Sound travels along the normal of an endless, lossless stack of two alternating elastic layers, treated as continua. Layer $j$ takes a transit time $\tau_j$ and adds a phase $\varphi_j=\omega\tau_j$ at angular frequency $\omega$; $\tau=\tau_1+\tau_2$. The exact Bloch condition, with wavenumber $q$ and period $D$, gives the gap edges for every interface reflection $|r|$. One parameter is not written on the plot: $f$, the smaller of the two shares $\tau_j/\tau$.

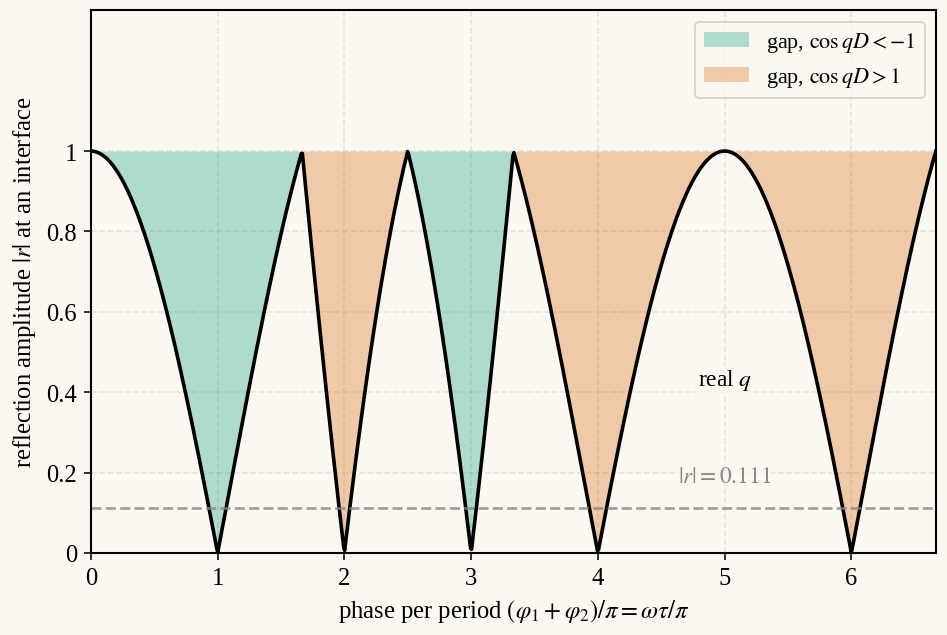

**1. Which gap is missing, and what does that say about $f$?**

Follow the colours from left to right along the bottom. They alternate until two orange wedges come in succession, at 4 and 6. The teal gap due at 5 is absent, however strong the mismatch. With $r\neq0$, a gap at an integer crossing closes only if each layer holds a whole number of half wavelengths, so that it passes on displacement and stress unchanged up to a sign. Five half wavelengths can be shared as 1 + 4 or 2 + 3, so $f=1/5$ or $2/5$.

**2. Which of the two is it?**

Compare the widths of the wedges at 1 and 2, at the height $|r|=0.2$. For weak reflection, the gap at crossing $m$ has a width proportional to $|r\sin(m\pi f)|$. The second width divided by the first is therefore

$$\left|\frac{\sin 2\pi f}{\sin \pi f}\right|=2\cos\pi f,$$

and $r$ has dropped out. This is 1.62 for $f=1/5$ and 0.62 for $f=2/5$. The order of the two widths selects $f=2/5$.

**3. Can the top of the plot confirm this without using any width?**

Yes. As $|r|\to1$, propagation survives only where at least one layer holds a whole number of half wavelengths. A layer with share $s$ first does so at $\omega\tau/\pi=1/s$. The first pointed peak, near 1.67, gives the slower-to-cross layer a share of about 0.60. Take the reciprocal of the next peak's position: it is the other share, and the two must add up to 1.

**4. How precisely does the rounded top at 5 fix $f$?**

Change $f$ to 0.41. The layers now reach their two and three half wavelengths at different places:

$$\frac{2}{0.41}=4.88,\qquad \frac{3}{0.59}=5.08 .$$

The rounded top would split into two pointed peaks, with a teal wedge between them. That wedge would reach down to $|r|=0$ at 5, because the crossing there is no longer protected. A shift of 0.01 in $f$ thus cuts a slit about 0.2 wide at the top, a magnification of roughly twenty. The unbroken white region under the arch is therefore a much sharper test of the 2:3 ratio than the wedge widths are.